WETTING-STABILISED THICKNESS OF A STRAINED LAYER: SOLUTION KEY

Question

A coherent strained layer of thickness h covers a thick substrate, as Si₀.₅Ge₀.₅ covers Si(001). Its surface energy per area is γ(h) = g + D exp(−h/d), with g, D and d positive. Find the thickness h_c up to which the flat layer is linearly stable, and the wavenumber k* that becomes unstable first. Give two derivations and evaluate the result for a model layer.

Answer

Let E be Young's modulus, ν Poisson's ratio and σ the equal biaxial stress in the flat layer. Define

W = 2(1 − ν²)σ²/E,  k_c = W/g,  p = k_c d,  q = √(1 + p²).

Then

h_c = d ln[2D(1 + q)/(g p²)],  k* = k_c/(1 + q).

This holds when the logarithm is positive. Otherwise the flat layer is unstable at every h > 0. For p → 0, q → 1 and the results become

h_c → d ln[4D/(g d² k_c²)],  k* → k_c/2.

Common premises and conventions

Layer and substrate are isotropic, linearly elastic and share E and ν. The substrate is infinitely deep and unstressed beneath the flat layer. The surface energy depends on local thickness, but not on slope or strain.

The z axis points out of the solid, with z = 0 at the mean surface and z = −h at the interface. The surface is displaced to z = η(x) = a cos kx, with k > 0 and a small compared with 1/k, d and h. The volume of the layer is fixed, which excludes k = 0. In-plane isotropy lets x lie along any wavevector, and to the order needed different wavevectors do not couple. Strain is plane: nothing varies along y, and the added displacement has no y component. Write s = D exp(−h/d), so that γ = g + s and γ″ = s/d².

DERIVATION A: MINIMUM OF THE ENERGY

A1. Surface energy. Expand γ(h + η)√(1 + η′²) to second order and average over a period. The linear term vanishes. Since cos² and sin² each average to 1/2, the change per mean area is

ΔU_s = (a²/4)[(g + s)k² + s/d²].

A2. Elastic functional. Let u be the displacement added to the flat strained state. The initial energy density times the layer volume is unchanged. The term linear in u is the integral of σ ∂u_x/∂x over −h < z < η(x). Moving the derivative outside the z integral leaves a boundary term, and the periodic part integrates to zero. Per mean area the linear term is therefore −σ⟨η′u_x⟩, taken at the surface. As u is of order a, evaluating it at z = 0 is sufficient to second order.

A3. Displacements. The minimising field obeys the equilibrium equation (1 − 2ν)∇²u + ∇(∇·u) = 0 and decays with depth. For wavenumber k its two decaying solutions combine to

u_x = (A + Bkz) e^{kz} sin kx,
u_z = [(3 − 4ν)B − A − Bkz] e^{kz} cos kx.

With shear modulus G = E/[2(1 + ν)], the surface tractions are

σ_xz = 2Gk[A − (1 − 2ν)B] sin kx,
σ_zz = 2Gk[2(1 − ν)B − A] cos kx.

The stored energy is half the mean product of traction and displacement:

Gk[A² − (3 − 4ν)AB + (1 − ν)(3 − 4ν)B²].

Because η′ = −ak sin kx, the linear term is +σakA/2.

A4. Minimisation. Setting the derivative with respect to B to zero gives B = A/[2(1 − ν)]. The stored energy becomes GkA²/[4(1 − ν)]. Setting the derivative of the sum with respect to A to zero gives A = −(1 − ν)σa/G. The minimum is

ΔU_e = −(1 − ν)σ²a²k/(4G) = −(a²/4)Wk.

A5. Stability. The total change is ΔU = (a²/4)S, with

S(k) = (g + s)k² − Wk + s/d².

For s = 0 this is negative when 0 < k < k_c, which identifies k_c as the cutoff without wetting. Completing the square gives

S = (g + s){k − W/[2(g + s)]}² + s/d² − W²/[4(g + s)].

Every mode has S > 0 precisely when 4s(g + s) > g²p². The left side increases with s, and s decreases with h, so stability is lost once as h rises. At equality the positive root is

s_c = (g/2)(q − 1) = g p²/[2(1 + q)],

where (q − 1)(q + 1) = p² was used. Solving D exp(−h_c/d) = s_c gives the stated h_c. The mode at the minimum has k* = W/[2(g + s_c)]. Since g + s_c = g(1 + q)/2, this is k* = k_c/(1 + q).

DERIVATION B: STRESS FIELD AND SURFACE DIFFUSION

B1. Surface stress. The deformed surface carries no traction. To first order its normal is (−η′, 0, 1), so the added shear stress at z = 0 must be

σ_xz = ση′ = T sin kx,  T = −σak,

while the added σ_zz vanishes there. The Airy function

φ = (T/k) z e^{kz} cos kx

is biharmonic and decays with depth. With σ_xx = ∂²φ/∂z², σ_zz = ∂²φ/∂x² and σ_xz = −∂²φ/∂x∂z it meets both surface conditions. It gives δσ_xx = 2T cos kx = −2σak cos kx at the surface.

B2. Chemical potential. Let μ be the energy change per volume of material added coherently to the surface. Elastic equilibrium makes the energy stationary with respect to displacement, so the elastic part of μ is the local strain energy density. Its first-order change is σδε_xx. In plane strain with δσ_zz = 0, δε_xx = (1 − ν²)δσ_xx/E, so this change is −Wka cos kx.

The variational derivative of the surface energy is, to first order, γ′(h + η) − γη″. Its modulated part is [s/d² + (g + s)k²]a cos kx. Altogether

δμ = [(g + s)k² − Wk + s/d²] a cos kx.

B3. Growth rate. With deposition stopped, let the surface volume current be −M ∂μ/∂x, where the mobility M is positive. Volume conservation gives ∂η/∂t = M ∂²μ/∂x², hence

(1/a) da/dt = −Mk²[(g + s)k² − Wk + s/d²].

B4. Neutral thickness of each mode. The growth rate vanishes when s equals

s_n(k) = g d² k(k_c − k)/(1 + d²k²).

For k ≥ k_c, s_n ≤ 0 < s, and the mode decays at every thickness. For k < k_c the mode grows when s < s_n(k), which means h > H(k) = d ln[D/s_n(k)]. The first mode to grow as h rises has the largest s_n. Setting ds_n/dk = 0 gives

k_c d²k² + 2k − k_c = 0.

Its positive root is k* = (q − 1)/(k_c d²) = k_c/(1 + q). It is the maximum, because s_n is positive between its zeros at k = 0 and k = k_c and has a single stationary point there. At that point s_n equals the ratio of the derivatives of its numerator and denominator:

s_n(k*) = g(k_c − 2k*)/(2k*) = (g/2)(q − 1).

Therefore h_c = H(k*) = d ln[2D/(g(q − 1))]. Multiplying numerator and denominator inside the logarithm by q + 1 gives the stated form.

NUMERICAL PART

The following parameters are assumed for a model layer in the role of Si₀.₅Ge₀.₅ on Si(001), so the results belong to the model.

Young's modulus E: 150 GPa
Poisson's ratio ν: 0.25
Magnitude of in-plane misfit strain m: 0.02
Thick-layer surface energy g: 1.2 J/m²
Wetting amplitude D: 0.1 J/m²
Wetting decay length d: 0.3 nm

The stress magnitude is |σ| = Em/(1 − ν) = 4 GPa. Its sign does not matter, since W contains σ². Then:

W = 2.00 × 10⁸ J/m³
k_c = 0.167 nm⁻¹, a cutoff wavelength of 37.7 nm
p = 0.0500
h_c = 1.468 nm
2π/k* = 75.4 nm

The small-p formula gives a thickness lower by d ln[(1 + q)/2] = 0.187 pm. This difference is below dp²/4, because q < 1 + p²/2 and ln(1 + y) < y for y > 0.

Two thicknesses check the sign of the criterion. At h = 1 nm the smallest value of S is 3.13 × 10¹⁶ J/m⁴, which is positive, so every mode decays. At h = 2 nm it is −6.92 × 10¹⁵ J/m⁴, which is negative. The zeros of S then bound an unstable band of wavelengths from 39.5 nm to 849 nm.

The plot below shows the neutral thickness H(k) of B4 for the model layer, with g = 1.2 J/m², D = 0.1 J/m², d = 0.3 nm and k_c = 0.167 nm⁻¹ held fixed. Modes decay below the curve and grow above it, and its minimum lies at k* and h_c. The line h = 2 nm cuts the curve at the two edges of the unstable band.

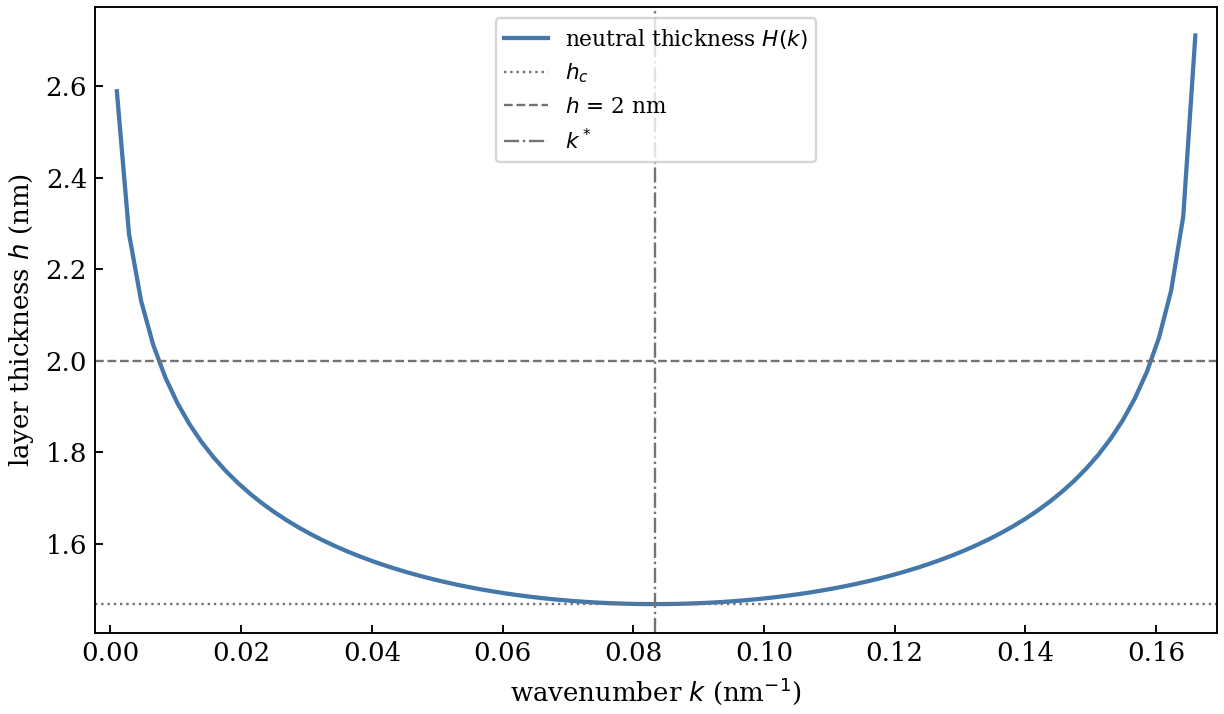

WHAT EACH ROUTE ASSUMES

Both routes use the common premises: coherent growth without dislocations, equal isotropic elastic constants, small amplitude and slope, and a surface energy set by local thickness.

Derivation A also takes stability to mean that every small modulation at fixed volume raises the energy after elastic relaxation. It needs no transport law and gives no growth rate.

Derivation B also assumes mechanical equilibrium at each instant, a local chemical potential, a positive constant mobility and no deposition during the test. It gives the growth rate as well. M multiplies the whole rate, so its value changes neither h_c nor k*.